\section*{Ion deflection above alternately charged resist stripes}

Long resist stripes of equal width lie side by side in the plane $z=0$. Their potentials alternate between $+V_0$ and $-V_0$, with $V_0>0$, and one positive and one negative stripe together make up the period $p$. The positive stripe occupies $0<x<p/2$, and $z$ points up from the surface. The model has flat, infinitely long stripes without gaps, no space charge above them, and a potential that tends to zero far above. An ion of charge $q$ and mass $m$ comes straight down from far above with nonrelativistic kinetic energy $E=mv^2/2\gg|qV_0|$. The deflection angle $\theta$ is positive towards $+x$. At each line marked \textbf{Predict}, cover what follows and commit to an answer.

\subsection*{Problem 1: The potential above the stripes}

Find $\phi(x,z)$ for $z>0$ in closed form.

\textbf{Solution.} Put $k=2\pi/p$. The surface potential is an odd square wave, so its Fourier series contains sines. The coefficient of $\sin(nkx)$ is
\begin{equation}
b_n=\frac{4}{p}\int_0^{p/2}V_0\sin(nkx)\,dx=\frac{2V_0}{n\pi}\left[1-(-1)^n\right],
\end{equation}
which is $4V_0/(n\pi)$ for odd $n$ and zero for even $n$.

\textbf{Predict:} by what factor must each sine be multiplied at height $z$?

Laplace's equation turns $\sin(nkx)f(z)$ into $f''=n^2k^2f$, and the decaying solution with $f(0)=1$ is $e^{-nkz}$. Hence
\begin{equation}
\phi(x,z)=\frac{4V_0}{\pi}\sum_{n\ \mathrm{odd}}\frac{\sin(nkx)}{n}\,e^{-nkz}.
\end{equation}
With $w=e^{-kz+ikx}$ the sum is the imaginary part of
\begin{equation}
\sum_{n\ \mathrm{odd}}\frac{w^n}{n}=\frac12\ln\frac{1+w}{1-w},\qquad |w|<1 .
\end{equation}
The argument of $(1+w)/(1-w)$ equals that of $(1+w)(1-w^*)=1-|w|^2+2i\,\mathrm{Im}\,w$. The real part is positive, so the argument is the principal arctangent of $2e^{-kz}\sin(kx)/(1-e^{-2kz})=\sin(kx)/\sinh(kz)$. The result is
\begin{equation}
\phi(x,z)=\frac{2V_0}{\pi}\arctan\frac{\sin(kx)}{\sinh(kz)} .
\label{eq:phi}
\end{equation}
As $z\to0^+$ the arctangent tends to $\pi/2$ over the positive stripe and to $-\pi/2$ over the negative one, which restores $\pm V_0$.

\subsection*{Problem 2: The field summed along the path}

Find the lateral field $E_x$ and its integral $J(x)=\int_0^\infty E_x\,dz$ along a vertical line that does not meet a stripe edge.

\textbf{Solution.} Differentiation of (\ref{eq:phi}) gives
\begin{equation}
E_x=-\frac{\partial\phi}{\partial x}=-\frac{2V_0k}{\pi}\,\frac{\cos(kx)\sinh(kz)}{\sinh^2(kz)+\sin^2(kx)} .
\label{eq:field}
\end{equation}

\textbf{Predict:} if $p$ doubles while $x/p$ stays fixed, does $J$ double, halve or stay the same?

Substitute $u=kz$. The factor $k$ in the field cancels the $1/k$ from $dz=du/k$, so $J$ stays the same: the field is weaker in proportion to $1/p$, but it extends over a height proportional to $p$.

Now put $c=\cos(kx)$ and $w=\cosh u$, with $w$ now a real variable. Then $dw=\sinh u\,du$ and $\sinh^2u+\sin^2(kx)=w^2-c^2$, so
\begin{equation}
J=-\frac{2V_0}{\pi}\int_1^\infty\frac{c\,dw}{w^2-c^2}
=-\frac{2V_0}{\pi}\left[\frac12\ln\frac{w-c}{w+c}\right]_1^\infty
=-\frac{V_0}{\pi}\ln\frac{1+c}{1-c}.
\end{equation}
The half-angle identity $(1+\cos a)/(1-\cos a)=\cot^2(a/2)$ turns this into
\begin{equation}
J(x)=-\frac{2V_0}{\pi}\ln\left|\cot\frac{\pi x}{p}\right| .
\label{eq:J}
\end{equation}

\subsection*{Problem 3: From impulse to angle}

Find $\theta$ at the surface to first order in $qV_0/E$.

\textbf{Solution.} Energy conservation makes the kinetic energy at any height $E-q\phi$, and (\ref{eq:phi}) gives $|\phi|\le V_0$. The change of speed is therefore of first order in $qV_0/E$. Since it multiplies a lateral force that is itself of first order, it enters $\theta$ at second order. To first order the ion descends at speed $v$ along its original vertical line, and a height element $dz$ takes the time $dz/v$.

\textbf{Predict:} which power of $v$ will divide the angle?

One factor $1/v$ comes from the time spent in the field, and a second comes from dividing the lateral momentum by $mv$:
\begin{equation}
\theta=\frac{1}{mv}\,\frac{q}{v}\,J(x)=\frac{qJ(x)}{2E}.
\end{equation}
Insertion of (\ref{eq:J}) yields
\begin{equation}
\theta(x)=-\frac{qV_0}{\pi E}\ln\left|\cot\frac{\pi x}{p}\right|,\qquad
|\theta(x)|=\frac{|qV_0|}{\pi E}\left|\ln\left|\cot\frac{\pi x}{p}\right|\right| .
\label{eq:theta}
\end{equation}

The mass has dropped out at fixed $E$. For $q>0$ and $0<x<p/4$ the angle is negative, so the ion is turned towards the negative stripe beyond the edge at $x=0$. At the stripe centre, $x=p/4$, the cotangent is 1 and the deflection vanishes. Moving the origin to the next edge replaces $|\cot|$ by $|\tan|$, which changes the sign of the logarithm but not its magnitude. The formula for $|\theta|$ therefore holds with $x$ measured from any edge.

\subsection*{Problem 4: The shift of the landing point}

The angle was calculated along an undisplaced line. Find the lateral displacement $\delta$ at the surface for $0<x<p/2$, and state what it demands of the distance to the edge.

\textbf{Solution.} The slope at height $z$ is $(q/2E)\int_z^\infty E_x\,dz'$. Integration of the slope over the whole descent, with the order of integration exchanged, gives
\begin{equation}
\delta(x)=\frac{q}{2E}\,M(x),\qquad M(x)=\int_0^\infty zE_x\,dz=-\frac{d}{dx}\int_0^\infty z\phi\,dz .
\end{equation}

\textbf{Predict:} can $M$ be found without another hard integral?

Differentiate once more and use Laplace's equation, $\partial^2\phi/\partial x^2=-\partial^2\phi/\partial z^2$:
\begin{equation}
\frac{dM}{dx}=\int_0^\infty z\,\frac{\partial^2\phi}{\partial z^2}\,dz
=\left[z\frac{\partial\phi}{\partial z}-\phi\right]_0^\infty=\phi(x,0^+)=V_0 .
\end{equation}
By (\ref{eq:field}) the lateral field vanishes above the stripe centre, so $M(p/4)=0$. Therefore $M=V_0(x-p/4)$ and
\begin{equation}
\delta(x)=-\frac{qV_0}{2E}\left(\frac p4-x\right),\qquad
|\delta|<\delta_{\max}=\frac{|qV_0|\,p}{8E}.
\label{eq:delta}
\end{equation}
At fixed $x$ the field (\ref{eq:field}) keeps one sign at all heights, so the displacement grows steadily on the way down and is largest at landing. The undisplaced line is thus a consistent starting point when the distance to the nearest edge is much larger than $\delta_{\max}$. This condition accompanies (\ref{eq:theta}), whose logarithm diverges at the edge itself. Unlike the angular scale, the bound $\delta_{\max}$ is proportional to $p$.

\subsection*{Problem 5: The spread over a uniform beam}

Ions arrive uniformly in $x$. Find the fraction $P$ to which (\ref{eq:theta}) assigns a deflection larger than $\Theta$, and the root-mean-square value of the formula.

\textbf{Solution.} Put $s=\pi E\Theta/|qV_0|$. In the quarter period $0<x<p/4$ the condition is $\cot(\pi x/p)>e^{s}$, or
\begin{equation}
x<x_s=\frac p\pi\arctan e^{-s}.
\label{eq:xs}
\end{equation}

\textbf{Predict:} how many intervals of this length does one period contain?

There are two edges per period with an interval on each side, hence four intervals:
\begin{equation}
P(s)=\frac{4x_s}{p}=\frac4\pi\arctan e^{-s}.
\label{eq:P}
\end{equation}
The mean square of the logarithm follows from this tail probability and the series of the arctangent:
\begin{equation}
\int_0^\infty 2s\,P(s)\,ds=\frac8\pi\sum_{j=0}^\infty\frac{(-1)^j}{(2j+1)^3}=\frac8\pi\,\frac{\pi^3}{32}=\frac{\pi^2}{4}.
\end{equation}
Its root, $\pi/2$, multiplied by the angular scale gives
\begin{equation}
\theta_{\mathrm{rms}}=\frac{|qV_0|}{2E}.
\label{eq:rms}
\end{equation}

\subsection*{Problem 6: Antimony ions above resist bars}

Singly charged Sb$^+$ ions of 100 keV descend on resist bars of period 50 $\mu$m with $V_0=$ 50 V. The bar tops are modelled as the coplanar stripes defined at the start. Find the angular scale, the deflections at 0.1, 1 and 5 $\mu$m from an edge, and the spread over a uniform beam.

\textbf{Solution.} Here $q=+e$, so $|qV_0|/E$ is the ratio of 50 V to the accelerating voltage of 100 kV.

\textbf{Predict:} will the angular scale be nearer to a milliradian or to a degree?

The scale is
\begin{equation}
\theta_0=\frac{eV_0}{\pi E},
\end{equation}
which equals 0.159 mrad. Equations (\ref{eq:theta}) and (\ref{eq:delta}) then give the following magnitudes.

\begin{center}
\begin{tabular}{ccc}
Distance from edge ($\mu$m) & $|\theta|$ (mrad) & $|\delta|$ (nm)\\
\hline
0.1 & 0.807 & 3.10\\
1 & 0.440 & 2.88\\
5 & 0.179 & 1.88
\end{tabular}
\end{center}

The bound on the displacement is $\delta_{\max}=$ 3.12 nm, less than a tenth of the smallest distance in the table. Above a positive bar these ions turn towards the nearer negative bar. Above a negative bar they turn towards its centre line.

By (\ref{eq:rms}) the root-mean-square deflection is 0.250 mrad. For a threshold $\Theta=$ 0.5 mrad, (\ref{eq:xs}) gives strips of width 0.687 $\mu$m on each side of every edge, and (\ref{eq:P}) assigns them 5.50\% of the ions.

\textbf{Predict:} the period is doubled at the same $V_0$ and $E$. What happens to the deflection 1 $\mu$m from an edge?

The scale $\theta_0$ and the root-mean-square deflection keep their values, because neither contains $p$. The point at 1 $\mu$m, however, now lies at half its former fraction of the period. The logarithm grows, and the deflection there rises from 0.440 to 0.551 mrad. At a fixed fraction $x/p$ the deflection is unchanged.

The distance from the nearest edge is varied in the plot of $|\theta|$ for periods of 50 and 100 $\mu$m, with $V_0=$ 50 V and $E=$ 100 keV held fixed. Both curves fall away from the edge, and the one for the doubled period lies higher at every distance shown. It meets the common root-mean-square level at twice the distance.

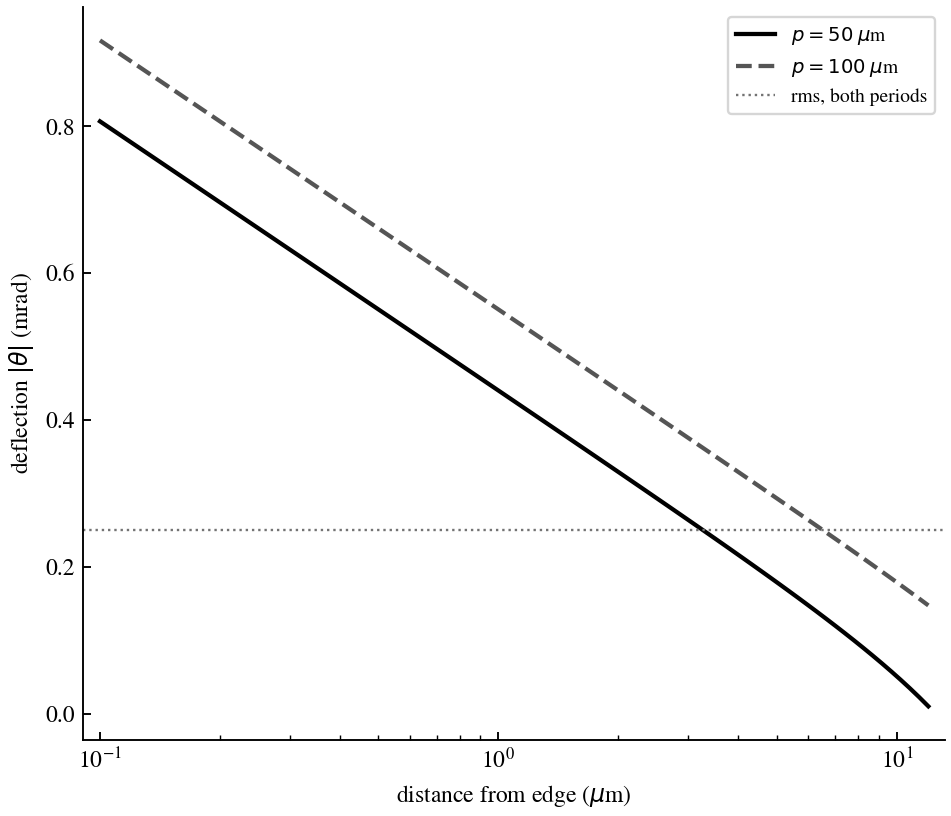

